\section*{Runaway of an activated breakdown path: a wrong attempt and its repair}

\subsection*{Model and question}

After first breakdown a conducting path crosses the gate dielectric. Premises: the path has one temperature $T$, the voltage $V$ across it is fixed, and its current is activated,
\begin{equation}
I(T)=I_0\,e^{-\theta/T}=I_a\,e^{\theta/T_0-\theta/T},\qquad \theta=\frac{E}{k_B}.
\label{eq:current}
\end{equation}
Here $I_0$ and the activation energy $E$ are positive constants, $k_B$ is Boltzmann's constant and $T_0$ is the ambient temperature. The \emph{ambient current} $I_a=I(T_0)$ flows at switch-on, before the path has warmed.

All the power $VI$ heats the path. Heat leaves linearly through a constant thermal resistance $R$. With a constant heat capacity $C$,
\begin{equation}
RC\,\frac{dT}{dt}=N(T),\qquad N(T)=RV\,I(T)-(T-T_0).
\label{eq:heat}
\end{equation}
$N$ is the net heating, expressed as a temperature. A steady state has $N=0$:
\begin{equation}
T-T_0=RV\,I(T).
\label{eq:balance}
\end{equation}
A small deviation from it obeys $RC\,d(\delta T)/dt=(g-1)\,\delta T$, with the loop gain
\begin{equation}
g(T)=RV\,\frac{dI}{dT}=RV\,I(T)\,\frac{\theta}{T^2}.
\label{eq:gain}
\end{equation}
The state is stable for $g<1$ and unstable for $g>1$.

Call the \emph{cool branch} the family of stable steady states that starts from $T=T_0$ at vanishing $I_a$. \emph{Runaway} means loss of this branch. Question: how large may $I_a$ be?

Setting: a model path in SiON with an assumed $E=0.15$~eV and an assumed $R=500$~K/mW, run at $V=1.2$~V and $T_0=233$~K. All numbers below belong to this model. It has $\theta=1741$~K and $\varepsilon\equiv k_BT_0/E=0.134$, less than $1/4$.

\subsection*{The attempt (wrong)}

\textbf{This attempt contains a faulty line, and its answer is wrong.}

Stability ends at $g=1$. Eliminate $RVI$ between \eqref{eq:balance} and \eqref{eq:gain}, and take the smaller root, which a warming path meets first:
\begin{equation}
T_c-T_0=\frac{T_c^2}{\theta},\qquad
T_c=\frac{\theta}{2}\left[1-\sqrt{1-\frac{4T_0}{\theta}}\,\right].
\label{eq:stepA}
\end{equation}
The heat balance gives the critical current:
\begin{equation}
I_c=\frac{T_c-T_0}{RV}.
\label{eq:stepB}
\end{equation}
Express it through the activation law:
\begin{equation}
I_c=I_0\,e^{-\theta/T_0}=I_a\qquad\text{(wrong)}.
\label{eq:stepC}
\end{equation}
The limit on the ambient current would then be
\begin{equation}
I_a^{\mathrm{w}}=\frac{T_c-T_0}{RV}=73.5\ \mu\mathrm{A}\qquad\text{(wrong)},
\label{eq:wrong}
\end{equation}
and every path that starts with less current would settle below $T_c=277.1$~K.

\subsection*{The symptom}

A path at the limit must have $N(T_c)=0$ and $g(T_c)=1$. Put $I_a=I_a^{\mathrm{w}}$ back into the model. At switch-on, by \eqref{eq:gain} and \eqref{eq:stepA},
\begin{equation}
g(T_0)=\frac{(T_c-T_0)\,\theta}{T_0^2}=\left(\frac{T_c}{T_0}\right)^2=1.41.
\label{eq:symptom}
\end{equation}
The gain should reach 1 at $T_c$. It exceeds 1 before any heating has occurred.

Warming raises it further, since
\begin{equation}
\frac{d\ln g}{dT}=\frac{\theta-2T}{T^2}
\end{equation}
is positive for $T<\theta/2$, and $T_c<\theta/2$. So $dN/dT=g-1>0$ on the whole interval from $T_0$ to $T_c$. Also $N(T_0)=RVI_a>0$. Hence $N$ has no zero there: the supposed limiting path has no steady state at or below $T_c$. Instead of zero, $N(T_c)=101$~K. The answer contradicts the balance from which it was drawn.

\subsection*{The faulty line}

Equations \eqref{eq:stepA} and \eqref{eq:stepB} hold. The fault is \eqref{eq:stepC}, which evaluates the critical current at ambient temperature. Equation \eqref{eq:stepB} is the balance at $T_c$, so $I_c$ is the current of the \emph{heated} path:
\begin{equation}
I_c=I_0\,e^{-\theta/T_c}=I_a\,e^{\theta/T_0-\theta/T_c}.
\label{eq:mended}
\end{equation}
Replacing $T_c$ by $T_0$ discards the growth of the current with temperature, the very feedback that fixed $T_c$.

A small relative rise $(T_c-T_0)/T_0$ does not justify the replacement. What counts is the change of the exponent, and by \eqref{eq:stepA}
\begin{equation}
\frac{\theta}{T_0}-\frac{\theta}{T_c}=\frac{\theta\,(T_c-T_0)}{T_0T_c}=\frac{T_c}{T_0}>1.
\label{eq:exponent}
\end{equation}

\subsection*{The mended derivation}

Keep $I$ at the temperature of the path. Solve \eqref{eq:balance} for the ambient current $J(T)$ that makes a given $T>T_0$ steady:
\begin{equation}
J(T)=\frac{T-T_0}{RV}\,e^{\theta/T-\theta/T_0},\qquad
N(T)=(T-T_0)\left[\frac{I_a}{J(T)}-1\right].
\label{eq:curve}
\end{equation}
The path warms where $I_a>J$ and cools where $I_a<J$. The curve $J$ starts from zero at $T_0$ and grows without bound as $T\to\infty$. Its logarithmic slope is
\begin{equation}
\frac{d\ln J}{dT}=\frac{1}{T-T_0}-\frac{\theta}{T^2}
=\frac{T^2-\theta T+\theta T_0}{T^2\,(T-T_0)}.
\label{eq:slope}
\end{equation}
In a steady state $g=\theta(T-T_0)/T^2$, so this slope equals $(1-g)/(T-T_0)$. Rising parts of $J$ are stable, falling parts unstable. The quadratic in the numerator has discriminant $\theta(\theta-4T_0)$, which gives two cases.

\emph{Case $E\le 4k_BT_0$.} $J$ increases monotonically. Each $I_a$ has one steady temperature, continuous in $I_a$. No runaway.

\emph{Case $E>4k_BT_0$.} $J$ has a maximum at $T_c$ and a minimum at $T_+$:
\begin{equation}
T_c=\frac{E}{2k_B}\left[1-\sqrt{1-\frac{4k_BT_0}{E}}\,\right],\qquad
T_+=\frac{E}{k_B}-T_c.
\label{eq:Tc}
\end{equation}
The cool branch ends at the maximum. With \eqref{eq:exponent}, the critical current and the limit on the ambient current are
\begin{equation}
I_c=\frac{k_BT_c^2}{E\,RV},\qquad
I_{a,c}=J(T_c)=I_c\,e^{-T_c/T_0}.
\label{eq:result}
\end{equation}
For $I_a<I_{a,c}$ a path switched on at $T_0$ settles below $T_c$. For $I_a>I_{a,c}$, equation \eqref{eq:curve} gives $N>0$ all the way to $T_+$, and the path heats past $T_+$ towards the hot rising part of $J$.

The steady temperature $T$ of the path is varied in the figure, which shows the ambient current $J(T)$ and the heated current $(T-T_0)/RV$ for $E=0.15$~eV, $R=500$~K/mW, $V=1.2$~V and $T_0=233$~K. The cool branch is the rising part of $J$ and ends at the maximum $I_{a,c}=22.4$~$\mu$A at $T_c=277.1$~K. The wrong limit $I_a^{\mathrm{w}}=73.5$~$\mu$A is the heated current at that same temperature and lies well above the whole cool branch.

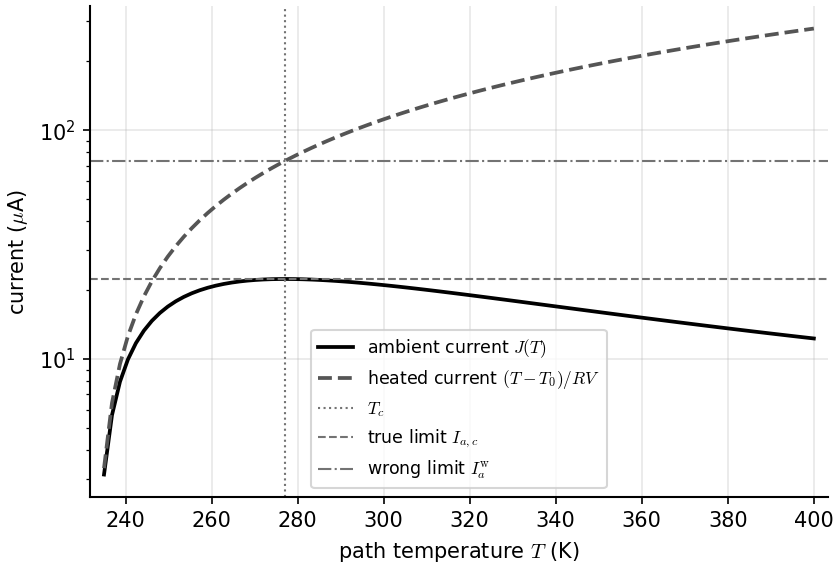

For large $E$, write the root in terms of $\varepsilon$ and expand:
\begin{equation}
\frac{T_c}{T_0}=\frac{2}{1+\sqrt{1-4\varepsilon}},\qquad
T_c-T_0=\frac{k_BT_0^2}{E}\left[1+2\varepsilon+O(\varepsilon^2)\right].
\label{eq:large}
\end{equation}
For $\varepsilon\ll1$ the tolerable rise is about $k_BT_0^2/E$. By \eqref{eq:stepA} this leading term is $(T_0/T_c)^2$ times the full rise.

\subsection*{Size of the error}

Divide \eqref{eq:wrong} by the limit in \eqref{eq:result}:
\begin{equation}
\frac{I_a^{\mathrm{w}}}{I_{a,c}}=e^{T_c/T_0}.
\label{eq:error}
\end{equation}
The factor depends on $\varepsilon$ alone; the assumed $R$ and the voltage drop out. By \eqref{eq:large}, $T_c/T_0$ rises from 1 to 2 as $\varepsilon$ goes from 0 to $1/4$. The factor therefore lies between $e$ and $e^2$. It tends to $e$, not to 1, for large $E$, and it errs on the unsafe side.

For the model SiON path, $T_c=277.1$~K and $T_+=1464$~K. The tolerable rise is 44.1~K. The leading term $k_BT_0^2/E$ gives 31.2~K, which is 29\,\% too low. Each column below describes a path started at the stated limit.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Wrong attempt & Mended \\
\hline
Limit on $I_a$ ($\mu$A) & 73.5 & 22.4 \\
Current at $T_c$ ($\mu$A) & 242 & 73.5 \\
Gain $g(T_0)$ & 1.41 & 0.431 \\
Gain $g(T_c)$ & 3.28 & 1 \\
Net heating $N(T_c)$ (K) & 101 & 0 \\
\hline
\end{tabular}
\end{center}

The slip overstates the permitted ambient current by a factor of 3.28.

A safety factor of two does not cover this, since $e>2$. A path started at $I_a^{\mathrm{w}}/2=36.8$~$\mu$A carries 1.64 times the true limit. By \eqref{eq:heat} it passes $T_c$ at the time
\begin{equation}
t_c=RC\int_{T_0}^{T_c}\frac{dT}{N(T)}=2.05\,RC
\end{equation}
and runs away. A path started at $0.9\,I_{a,c}=20.1$~$\mu$A settles at 257.8~K, where $g=0.65$, and is stable.